## Premises and conventions

I set $\hbar=1$, $\beta=1/(k_BT)$, and measure energies from the chemical potential. I take one diagonal orbital component of a fermionic Green's function,

$$G(\tau)=-\langle c(\tau)c^\dagger(0)\rangle,\qquad 0<\tau<\beta,\qquad G(i\omega_n)=\int_0^\beta d\tau\,e^{i\omega_n\tau}G(\tau),$$

with $\omega_n=(2n+1)\pi/\beta$. Its spectral form is

$$G(\tau)=-\int_{-w}^{w}d\varepsilon\,\rho(\varepsilon)\,\frac{e^{-\varepsilon\tau}}{1+e^{-\beta\varepsilon}},\qquad \rho\ge 0,\quad \int_{-w}^{w}\rho\,d\varepsilon=1 .$$

The premise behind the cutoff is that no spectral weight lies beyond $|\varepsilon|=w$.

With $x=2\tau/\beta-1\in[-1,1]$, I define

$$G_l=\sqrt{2l+1}\int_0^\beta d\tau\,P_l(x(\tau))\,G(\tau).$$

Since $\int_{-1}^1P_lP_m\,dx=2\delta_{lm}/(2l+1)$ and $d\tau=\tfrac{\beta}{2}dx$, the inverse is

$$G(\tau)=\sum_{l\ge0}\frac{\sqrt{2l+1}}{\beta}\,P_l(x(\tau))\,G_l .$$

I show below that this series converges uniformly, end points included.

## Coefficients of a single pole

For a pole at $\varepsilon$ I put $a=\beta\varepsilon/2$. Substituting $\tau=\beta(x+1)/2$ gives

$$G(\tau)=-\frac{e^{-ax}}{2\cosh a}.$$

I use the modified spherical Bessel function in the form

$$i_l(a)=\frac12\int_{-1}^1P_l(x)e^{ax}dx=\sqrt{\frac{\pi}{2a}}\,I_{l+1/2}(a)\quad(a>0),$$

where the integral also defines $i_l(a)$ for $a\le0$. The parity $P_l(-x)=(-1)^lP_l(x)$ turns $e^{-ax}$ into a factor $(-1)^l$, so

$$\boxed{G_l=(-1)^{l+1}\beta\sqrt{2l+1}\,\frac{i_l(a)}{2\cosh a}}$$

Next I need the size of $i_l$. Rodrigues' formula and $l$ integrations by parts give

$$i_l(a)=\frac{a^l}{2^{l+1}l!}\int_{-1}^1(1-x^2)^le^{ax}dx .\tag{1}$$

Hence $i_l(a)>0$ for $a>0$, and $|i_l(a)|\le |a|^le^{|a|}/(2^ll!)$. The factorial makes the Legendre series of a pole converge uniformly in $x\in[-1,1]$ and in $|\varepsilon|\le w$. Completeness of the $P_l$ identifies its sum with $G(\tau)$, and integration over $\rho$ carries both statements to the full spectrum. I may therefore integrate the series term by term and evaluate it at the end points.

## Transform to Matsubara frequencies

Inserting the series into the Fourier integral,

$$G(i\omega_n)=\sum_lG_l\,\frac{\sqrt{2l+1}}{2}\,e^{i\kappa}\int_{-1}^1e^{i\kappa x}P_l(x)\,dx,\qquad \kappa=\frac{\omega_n\beta}{2}=\frac{(2n+1)\pi}{2}.$$

The prefactor is $e^{i\kappa}=i(-1)^n$. The plane-wave expansion gives $\int_{-1}^1e^{i\kappa x}P_l\,dx=2i^lj_l(\kappa)$. Therefore

$$\boxed{G(i\omega_n)=\sum_{l\ge0}(-1)^n\,i^{\,l+1}\sqrt{2l+1}\;j_l\!\left(\frac{(2n+1)\pi}{2}\right)G_l}$$

## Sum rule

From the spectral form,

$$G(0^+)+G(\beta^-)=-\int_{-w}^{w} d\varepsilon\,\rho(\varepsilon)\,\frac{1+e^{-\beta\varepsilon}}{1+e^{-\beta\varepsilon}}=-1 .$$

In the Legendre series, $P_l(-1)=(-1)^l$ and $P_l(1)=1$. Odd orders cancel and even orders double:

$$\boxed{-\frac{2}{\beta}\sum_{l\ \mathrm{even}}\sqrt{2l+1}\,G_l=1}$$

## Truncation error and the worst spectrum

I keep $N\ge1$ coefficients, $l=0,\dots,N-1$. For a pole with $a>0$ the remainder at $x$ is

$$\sum_{l\ge N}(-1)^{l+1}(2l+1)P_l(x)\frac{i_l(a)}{2\cosh a}.$$

Because $|P_l(x)|\le1$ and $P_l(-1)=(-1)^l$, its modulus is largest at $x=-1$, where all terms have the same sign. The maximum error is thus

$$E_N(a)=\frac{S_N(a)}{2\cosh a},\qquad S_N(a)=\sum_{l\ge N}(2l+1)\,i_l(a).$$

For $a<0$ the maximum is $E_N(|a|)$, reached at $x=+1$. For $a=0$ the remainder vanishes.

I now show that $E_N$ grows with $a>0$. Differentiating the definition of $i_l$ and using $(2l+1)xP_l=(l+1)P_{l+1}+lP_{l-1}$,

$$(2l+1)\,i_l'=l\,i_{l-1}+(l+1)\,i_{l+1}.$$

Summing over $l\ge N$ and collecting equal orders,

$$S_N'=N i_{N-1}+(N+1)i_N+\sum_{m\ge N+1}(2m+1)i_m=S_N+N\,(i_{N-1}-i_N).\tag{2}$$

One integration by parts in (1), written for order $l+1$, gives

$$i_l(a)-i_{l+1}(a)=\frac{a^l}{2^{l+1}l!}\int_{-1}^1(1-x)(1-x^2)^le^{ax}dx>0 .$$

So

$$\frac{d}{da}\frac{S_N}{\cosh a}=\frac{S_N(1-\tanh a)+N(i_{N-1}-i_N)}{\cosh a}>0 .$$

The worst pole sits at the edge of the spectral range. Since $\rho$ is nonnegative and normalized, averaging the pole errors gives, for every admissible spectrum and its truncated series $G^{(N)}$,

$$\max_\tau|G(\tau)-G^{(N)}(\tau)|\le E_N(b),\qquad b=\frac{\beta w}{2},$$

where end-point values are the one-sided limits. A pole at $\varepsilon=w$ attains the bound. Two consequences follow directly: the error of $G(i\omega_n)$ is at most $\beta E_N(b)$, and the truncated sum rule misses 1 by at most $2E_N(b)$.

## Cutoff law

I let $b\to\infty$ and $N\to\infty$ with $N^2/(2b)\to U$, a fixed positive number. Repeated integration by parts in $i_l(b)=\frac12\int_{-1}^1P_le^{bx}dx$, with $P_l^{(k)}(1)=(l+k)!/[2^kk!(l-k)!]$, gives the finite sum

$$2b\,e^{-b}i_l(b)=\sum_{k=0}^l\frac{(-1)^k}{k!\,(2b)^k}\frac{(l+k)!}{(l-k)!}-(-1)^le^{-2b}\sum_{k=0}^l\frac{1}{k!\,(2b)^k}\frac{(l+k)!}{(l-k)!}.\tag{3}$$

The factorial ratio is a product,

$$\frac{(l+k)!}{(l-k)!}=\prod_{j=0}^{k-1}\left[l(l+1)-j(j+1)\right]\le[l(l+1)]^k .$$

The product vanishes for $k>l$, so both sums may run to infinity. Let $q_l=l(l+1)/(2b)$, which stays bounded for $l<N$. At fixed $k$, the $k$-th term of the first sum approaches $(-q_l)^k/k!$ uniformly in $l<N$, and its modulus never exceeds $q_l^k/k!$. Dominated convergence gives $e^{-q_l}$ for the first sum. The second part is at most $e^{-2b}e^{q_l}$ in modulus and vanishes. Hence $2b\,e^{-b}i_l(b)=e^{-q_l}+o(1)$, uniformly for $l<N$.

The Legendre series of $e^{bx}$ at $x=1$ reads $\sum_{l\ge0}(2l+1)i_l(b)=e^b$. Therefore

$$e^{-b}S_N(b)=1-\sum_{l=0}^{N-1}\frac{2l+1}{2b}\left[e^{-q_l}+o(1)\right].$$

The weights $(2l+1)/(2b)$ are the widths of the cells $[l^2/(2b),(l+1)^2/(2b)]$. These cells fill $[0,N^2/(2b)]$, each contains its $q_l$, and their widths tend to zero. The sum therefore tends to $\int_0^Ue^{-u}du=1-e^{-U}$. With $e^b/(2\cosh b)\to1$,

$$E_N(b)\to e^{-U},\qquad U=\lim\frac{N^2}{2b}=\lim\frac{N^2}{\beta w}.$$

For a fixed target error $0<\delta<1$, $E_N$ decreases with $N$, so the smallest sufficient number of coefficients obeys

$$\boxed{N_\delta\simeq\sqrt{\beta w\,\ln(1/\delta)}\qquad(\beta w\to\infty,\ \delta\ \text{fixed})}$$

where $\simeq$ means that the ratio of the two sides tends to 1. The highest order kept is $l=N_\delta-1$.

## Illustration: a model NiO d shell

I take one d orbital of a model NiO impurity problem and assume that its spectral weight lies within $w=$ 10 eV on either side of the chemical potential. I set the temperature to the compiled Néel temperature of NiO, 523 K (Fischer 2009), and choose the target error $\delta=$ 10⁻⁴.

Then $\beta w=$ 222, and the cutoff law evaluates to $\sqrt{\beta w\ln(1/\delta)}=$ 45.2. I compare the two neighbouring integers, using the tail sum $E_N(b)$ itself:

- With $N=$ 45, the limiting form $e^{-N^2/(\beta w)}$ gives 1.09 × 10⁻⁴, and the tail sum gives $E_N(b)=$ 1.20 × 10⁻⁴. This misses the target.
- With $N=$ 46, the limiting form gives 7.22 × 10⁻⁵, and the tail sum gives $E_N(b)=$ 8.06 × 10⁻⁵. This meets the target.

For this model, 46 Legendre coefficients are therefore the smallest number that keeps the error of $G(\tau)$ below $\delta$ for every spectrum inside the assumed range. The highest order needed is $l=$ 45.

The tail sum $E_N(b)$ stays close to the limiting form $e^{-N^2/(\beta w)}$ down to the target $\delta$ and lies slightly above it at the largest $N$ shown. The points give the tail sum for every fifth $N$ and the curve gives the limiting form, both with $w=$ 10 eV and $T=$ 523 K held fixed.

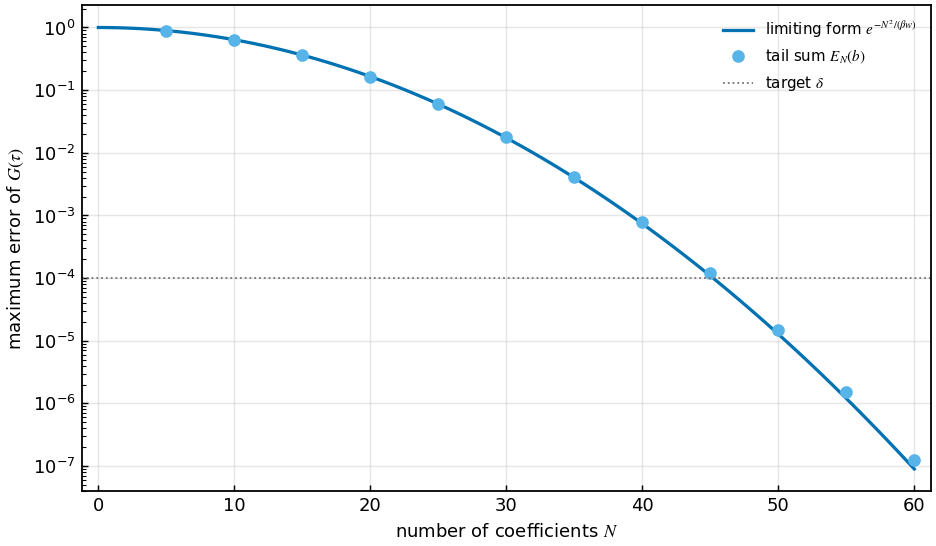

